# Moseley's law from a two-level screened atom

An X-ray line whose transition is known can identify the element in a metal film, because its energy depends on the nuclear charge $Z$. A model with one active electron and two levels gives this dependence in closed form. A nine-electron model then shows where the screening constant comes from.

## Premises and conventions

- The nucleus is fixed and point-like, and the electrons are nonrelativistic without spin-orbit coupling.
- $E$ is the positive photon energy, $\mathrm{Ry}$ the Rydberg energy, $E_h=2\,\mathrm{Ry}$ the hartree and $a_0$ the Bohr radius.
- K-alpha is the transition of a 2p electron into a 1s vacancy. L-alpha is the transition of a 3d electron into a 2p vacancy.
- The other electrons act on the active electron as a reduction of the nuclear charge from $Z$ to $\zeta=Z-s$. The constant $s$ is the same in both levels and for all elements compared.

## The two-level model

The active electron moves in the potential energy

$$V(r)=-\frac{(Z-s)e^2}{4\pi\varepsilon_0 r}.$$

Two radial functions suffice for K-alpha:

$$u_{1s}\propto r\,e^{-\zeta r/a_0},\qquad u_{2p}\propto r^2e^{-\zeta r/(2a_0)}.$$

Inserting them into the radial Schrödinger equation shows that both are eigenfunctions, with energies

$$\varepsilon_{1s}=-\mathrm{Ry}\,(Z-s)^2,\qquad \varepsilon_{2p}=-\tfrac14\mathrm{Ry}\,(Z-s)^2.$$

The photon carries away the difference:

$$E_{K\alpha}=\varepsilon_{2p}-\varepsilon_{1s}=\tfrac34\,\mathrm{Ry}\,(Z-s)^2.$$

For hydrogenic levels $n_1<n_2$ the same subtraction gives the general statement

$$E=\mathrm{Ry}\,(Z-s)^2\left(\frac1{n_1^2}-\frac1{n_2^2}\right).$$

For $Z>s$ the square root is

$$\sqrt E=(Z-s)\sqrt{\mathrm{Ry}\left(\frac1{n_1^2}-\frac1{n_2^2}\right)}.$$

This is Moseley's law: $\sqrt E$ is linear in $Z$. The two-level model reproduces the general statement at $n_1=1$, $n_2=2$. For L-alpha, $n_1=2$ and $n_2=3$ give the factor $5/36$.

## Numbers for three metals

Take an assumed K-alpha screening constant $s=$ 1. The model then gives:

| Metal | $Z$ | $E_{K\alpha}$ (keV) | $\sqrt{E_{K\alpha}/\mathrm{eV}}$ |
|---|---:|---:|---:|
| Ti | 22 | 4.500 | 67.08 |
| Cu | 29 | 8.000 | 89.44 |
| Mo | 42 | 17.15 | 131.0 |

The last column rises by 3.194 per unit of $Z$, which is $\sqrt{\tfrac34\,\mathrm{Ry}/\mathrm{eV}}$.

For L-alpha, an assumed screening constant of 7.4 gives 2.262 keV at the nuclear charge of Mo.

As an example, take a K-alpha line with an assumed energy of 17.5 keV. The model value at $Z=$ 42 lies 1.98 percent below it. To assign a nuclear charge to the line, invert the law:

$$Z=s+\sqrt{\frac{4E_{K\alpha}}{3\,\mathrm{Ry}}}.$$

With the assumed $s$ and line energy this yields 42.41, and the nearest integer is 42. If $Z=$ 42 is prescribed instead of $s$, the same equation yields $s=$ 0.588 for the assumed line energy.

## What Gauss's law says about the screening

Suppose that the 1s electron that remains beside the vacancy has the hydrogenic density for charge $Z$. With $\rho=Zr/a_0$, the fraction of its charge inside radius $r$ is

$$q(\rho)=1-(1+2\rho+2\rho^2)e^{-2\rho}.$$

By Gauss's law, this fraction sets the electron's screening of the nuclear field at $r$. Averaged over a 2p density for charge $Z$, it is 0.955. Averaged over a 1s density, it is $1/2$, since either of two identically distributed electrons is equally likely to be the inner one.

The remaining 1s electron therefore screens nearly one full charge at the initial orbit, but half a charge on average at the final orbit. Gauss's law for this electron alone does not justify $s=1$ in both levels. The other electrons have to be included.

## Screening from nine electrons

Consider an ion with filled K and L shells except for one vacancy. K-alpha emission takes it through

$$1s\,2s^2\,2p^6\;\rightarrow\;1s^2\,2s^2\,2p^5.$$

Describe each state by one antisymmetrised configuration of hydrogenic orbitals for the full charge $Z$, and take the expectation value of the energy. The nuclear attraction and kinetic energy contribute $\tfrac38E_hZ^2$ to the photon energy. Electron repulsion scales as $Z$, because all orbital lengths scale as $1/Z$.

Write the mean repulsion of a pair as $w_{ab}ZE_h$, averaged over spins and orbital orientations. Each configuration has a single vacancy, and all orientations of that vacancy have the same energy, so the average equals the energy of the state.

For radial functions $P_a(r)$ at $Z=1$, with $r$ in units of $a_0$, define

$$F^k_{ab}=\int_0^\infty\!\!\int_0^\infty \frac{r_<^k}{r_>^{k+1}}P_a^2(r)P_b^2(r')\,dr\,dr'.$$

Here $r_<$ and $r_>$ are the smaller and larger of $r,r'$. The exchange integral $G^k_{ab}$ has $P_a(r)P_b(r)P_a(r')P_b(r')$ in place of the squared functions. Angular averaging gives:

| Pair | $w_{ab}$ | Value |
|---|---|---:|
| 1s,1s | $F^0$ | 0.6250 |
| 1s,2s | $F^0-\tfrac12G^0$ | 0.1989 |
| 1s,2p | $F^0-\tfrac16G^1$ | 0.2343 |
| 2s,2p | $F^0-\tfrac16G^1$ | 0.1475 |
| 2p,2p | $F^0-\tfrac{2}{25}F^2$ | 0.1746 |

When the electron moves from 2p to 1s, its repulsion changes with one remaining 1s electron, two 2s electrons and five 2p electrons. The total increase is $\Delta ZE_h$, where

$$\Delta=(w_{1s,1s}-w_{1s,2p})+2(w_{1s,2s}-w_{2s,2p})+5(w_{1s,2p}-w_{2p,2p}).$$

This increase lowers the photon energy:

$$E_{K\alpha}=E_h\left(\tfrac38Z^2-\Delta Z\right)=\tfrac34\mathrm{Ry}\left[(Z-s_1)^2-s_1^2\right],\qquad s_1=\tfrac43\Delta.$$

The result is $s_1=$ 1.056. The first bracket, from the remaining 1s electron, supplies 0.521. The seven L-shell electrons supply 0.535, which is slightly more. The value near 1 thus needs both contributions.

## Comparison with the general statement

The nine-electron energy differs from a perfect square by the constant $-\tfrac34\mathrm{Ry}\,s_1^2$, which is −11.4 eV. Its square root is therefore not strictly linear in $Z$. Matching it to Moseley's form at a single $Z$ defines

$$s_{\mathrm{eff}}(Z)=Z-\sqrt{Z^2-2s_1Z},$$

which tends to $s_1$ as $Z\to\infty$. At the nuclear charge of Mo it equals 1.069.

The nuclear charge $Z$ is varied in the plot of $s_{\mathrm{eff}}(Z)$, with $s_1$ fixed at 1.056; horizontal lines mark $s_1$ and the assumed K-alpha screening constant $s=$ 1. As $Z$ grows, $s_{\mathrm{eff}}$ falls towards $s_1$ from above and changes ever more slowly, so that a constant screening becomes a better description. It stays above the assumed $s$ over the whole range shown.

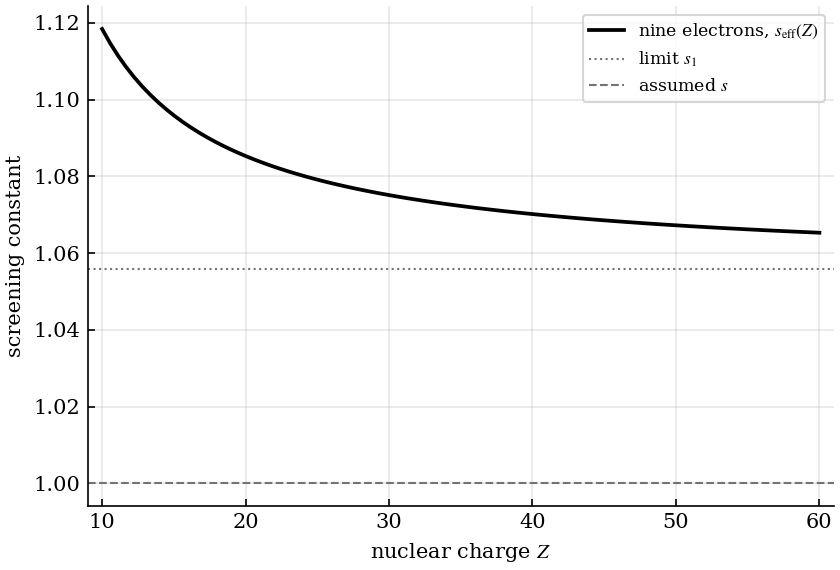

| Model | Photon energy at the $Z$ of Mo (keV) | Screening |
|---|---:|---:|
| Two levels, assumed $s$ | 17.15 | 1 |
| Nine electrons | 17.10 | 1.069 |

The two-level model gives the straight line once $s$ is fixed. The nine-electron model gives a value of $s$ near 1 from electron repulsion, under the premises of unrelaxed orbitals, one configuration per state and no electrons outside the L shell.